Low-Mach-number divergence constraint for a heated CVD gas

A carrier gas that enters a hot reactor tube expands, and its velocity field then has a non-zero divergence even when the flow is far slower than sound. The derivation below first combines mass conservation, energy conservation and the gas law into one equation for the pressure, and then takes the limit of small Mach number.

1. Premises and conventions

The gas is a continuum with density ρ, velocity u, temperature T and pressure p. The following is assumed.

(a) The gas is ideal and of fixed composition: p = ρ R_s T, where R_s = k_B/m is the gas constant per unit mass and m the mass of one molecule.

(b) The heat capacities per unit mass, c_v and c_p = c_v + R_s, are constant. With γ = c_p/c_v this gives c_v = R_s/(γ − 1) and c_p = γR_s/(γ − 1).

(c) Heat moves through the gas by Fourier conduction, with flux −λ∇T. The conductivity λ may depend on T. There is no volumetric heat source from reactions or absorbed radiation.

(d) The stress beyond the pressure is a Newtonian viscous stress τ, and gravity acts with acceleration g.

(e) The gas region is connected, and the flow varies over a length L and a time L/U, where U is a velocity scale. Sound waves, which would bring in a shorter time scale, are thereby excluded.

The material derivative is D/Dt = ∂/∂t + u·∇. The conservation laws for mass, momentum and internal energy are

Dρ/Dt = −ρ ∇·u   (1)
ρ Du/Dt = −∇p + ∇·τ + ρg   (2)
ρ c_v DT/Dt = −p ∇·u + ∇·(λ∇T) + Φ   (3)

Here Φ = τ:∇u is the rate of viscous heating per unit volume.

2. An equation for the pressure

Differentiating the gas law along the motion gives

Dp/Dt = R_s T Dρ/Dt + ρR_s DT/Dt.

By (1), the first term on the right is −ρR_s T ∇·u = −p ∇·u. Hence

ρR_s DT/Dt = Dp/Dt + p ∇·u.   (4)

Since c_v = R_s/(γ − 1), the left side of (3) equals the left side of (4) divided by γ − 1. Equation (3) becomes

(Dp/Dt + p ∇·u)/(γ − 1) = −p ∇·u + ∇·(λ∇T) + Φ.

Multiplying by γ − 1 and collecting the terms in ∇·u, whose coefficient is p + (γ − 1)p = γp, gives

Dp/Dt + γp ∇·u = (γ − 1)[∇·(λ∇T) + Φ].   (5)

No assumption about the Mach number has entered (5).

3. Scaling

Let ρ_r, T_r, μ_r and λ_r be reference values of density, temperature, viscosity and conductivity, and let p_r = ρ_r R_s T_r. Lengths are measured in L, velocities in U, times in L/U, pressures in p_r, and the other fields in their reference values. Define

ε = ρ_r U²/p_r = γ Ma², with Ma = U/√(γR_s T_r),
Re = ρ_r U L/μ_r,
Pe = ρ_r c_p U L/λ_r,
Fr = U²/(|g|L).

The second form of ε follows because the speed of sound in an ideal gas is √(γR_s T).

Dividing (2) by ρ_r U²/L gives, in scaled variables,

ρ Du/Dt = −(1/ε)∇p + (1/Re)∇·τ + (1/Fr)ρe,   (6)

where e is the unit vector along g.

Dividing (5) by p_r U/L produces two coefficients on the right. The conduction term carries

(γ − 1)λ_r T_r/(p_r U L) = (γ − 1)λ_r/(ρ_r R_s U L) = γ/Pe,

because R_s = (γ − 1)c_p/γ. The viscous term carries

(γ − 1)μ_r U/(p_r L) = (γ − 1)ε/Re.

The scaled pressure equation is therefore

Dp/Dt + γp ∇·u = (γ/Pe)∇·(λ∇T) + (γ − 1)(ε/Re)Φ.   (7)

4. The limit of small Mach number

Let ε tend to 0 while Re, Pe, Fr, γ, the shape of the reactor and the scaled boundary temperatures stay fixed. Assume that the scaled fields have expansions

p = p₀ + εp₁ + …, u = u₀ + εu₁ + …, T = T₀ + εT₁ + …,

and likewise for ρ, with coefficients and derivatives that stay bounded.

In (6) the terms of order 1/ε must balance by themselves. The pressure gradient supplies the single term of that order, so

∇p₀ = 0.

On a connected region this means p₀ = p₀(t): the leading pressure is uniform in space but may change in time. The terms of order 1 in (6) contain ∇p₁. The pressure differences that accelerate the gas thus belong to p₁, and in dimensional form they are of size εp_r = ρ_r U².

In (7), the material derivative of the leading pressure reduces to dp₀/dt because u₀·∇p₀ = 0. The viscous heating carries a factor ε and drops out at order 1. What remains is

dp₀/dt + γp₀ ∇·u₀ = (γ/Pe)∇·(λ∇T₀).

Multiplying by p_r U/L restores dimensions and turns γ/Pe back into the factor γ − 1. Solving for the divergence, and writing u and T for the leading fields, gives the constraint

∇·u = [(γ − 1)∇·(λ∇T) − dp₀/dt]/(γp₀).   (8)

The Mach number does not appear in (8). With p₀ steady, the divergence is positive wherever conduction delivers net heat to the gas, and it keeps this value as Ma tends to 0.

5. The temperature equation and the integral form

At leading order ρ = p₀/(R_s T), so (1) gives

∇·u = (1/T)DT/Dt − (1/p₀)dp₀/dt.   (9)

Multiply (9) by ρc_p T = γp₀/(γ − 1) and insert (8) for the divergence. The terms in dp₀/dt combine with coefficient [γ − 1]/(γ − 1) = 1, and

ρc_p DT/Dt = ∇·(λ∇T) + dp₀/dt.   (10)

Now integrate (8) over a fixed volume V with outward normal n. Let P = ∮λ∇T·n dA be the net heat conducted into the gas per unit time. The divergence theorem gives

∮u·n dA = [(γ − 1)P − V dp₀/dt]/(γp₀).   (11)

Equation (11) also determines p₀ when it is not prescribed. In a sealed vessel the left side is zero and dp₀/dt = (γ − 1)P/V. In a flow reactor whose pressure is held constant, dp₀/dt = 0 and the heat supply appears entirely as additional volume flow.

6. A check against the full momentum balance

Consider a steady plane flow along x without viscosity or gravity. Take the inlet state as reference and let θ = T/T_in be the scaled temperature at some position downstream. Mass conservation reads ρu = 1 in scaled variables, so the gas law gives p = θ/u. The momentum balance, p + ερu² = constant, becomes

θ/u + εu = 1 + ε.

This is a quadratic equation for u. For ε < 1, the root that equals 1 at the inlet, where θ = 1, is

u = 2θ/[1 + ε + √((1 + ε)² − 4εθ)].

It is real at any fixed θ once ε is small enough. As ε tends to 0,

u → θ and p = θ/u = 1 − ε(θ − 1) + … → 1.

The pressure becomes uniform while the velocity still grows in proportion to the temperature.

Constraint (8) gives the same velocity. For steady plane flow (10) reads ρu c_p dT/dx = d(λ dT/dx)/dx. Inserting this into (8) yields du/dx = (ρu)(R_s/p₀)dT/dx. Since ρu is constant, integration from the inlet gives u/u_in = T/T_in = θ.

How closely does constraint (8) reproduce the velocity of the full momentum balance when ε is small but not zero? The plot shows the scaled velocity from the quadratic, divided by its limit θ, against ε for the fixed temperature ratios θ = 3, 2 and 3/2. All three curves start from the constraint's value 1 at ε = 0 and rise above it as ε grows, most steeply for the strongest heating.

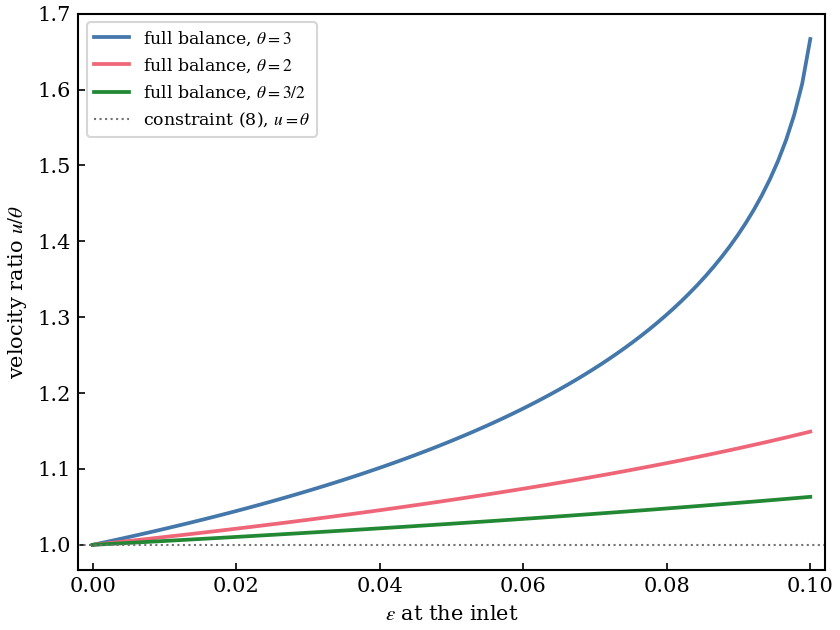

7. Numerical illustration: argon carrier in a tubular furnace

Argon enters a tube of radius a = 25 mm and heated length ℓ = 0.5 m at T_in = 300 K, with mean velocity U_in = 1 m/s. The pressure is held at p₀ = 1000 Pa, which is 10 mbar, and the wall is at T_w = 900 K. The atomic mass is 39.95 amu. The gas is treated as monatomic with translational energy alone, so c_v = 3R_s/2 and γ = 5/3.

The model takes the temperature to be uniform over each end plane, T_in at the inlet and T_w at the outlet, with zero axial temperature gradient there. All the heat then enters through the side wall, which is impermeable.

The inlet volume flow is Q_in = πa²U_in = 1960 cm³/s, and the mass flow is

ṁ = p₀Q_in/(R_s T_in) = 31.4 mg/s.

In steady flow ρu·∇T = ∇·(ρuT), so integrating (10) over the tube gives the heat supply

P = ṁc_p(T_w − T_in) = 9.82 W.

With dp₀/dt = 0, (11) gives the volume flow added by heating:

Q_out − Q_in = (γ − 1)P/(γp₀) = 3930 cm³/s.

The outlet flow is Q_out = 5890 cm³/s, and the mean outlet velocity is U_out = Q_out/(πa²) = 3 m/s. Mass conservation with the gas law gives the same outlet flow, ṁR_s T_w/p₀. The divergence averaged over the heated volume is

(Q_out − Q_in)/(πa²ℓ) = 4 s⁻¹.

The Mach number formed with U_out and T_w is 0.0054, and the corresponding ε = γMa² is 4.8 × 10⁻⁵.

The tube is longer than it is wide, so the viscous pressure drop is estimated separately. Take a comparison flow that is fully developed, has the uniform temperature T_w and mean velocity U_out, and has an assumed viscosity μ = 5 × 10⁻⁵ Pa s. The Hagen–Poiseuille law gives it a pressure drop 8μU_outℓ/a² = 0.96 Pa, or 0.096 percent of p₀.

Heating thus multiplies the mean gas velocity by T_w/T_in = 3.0 at a Mach number below one hundredth.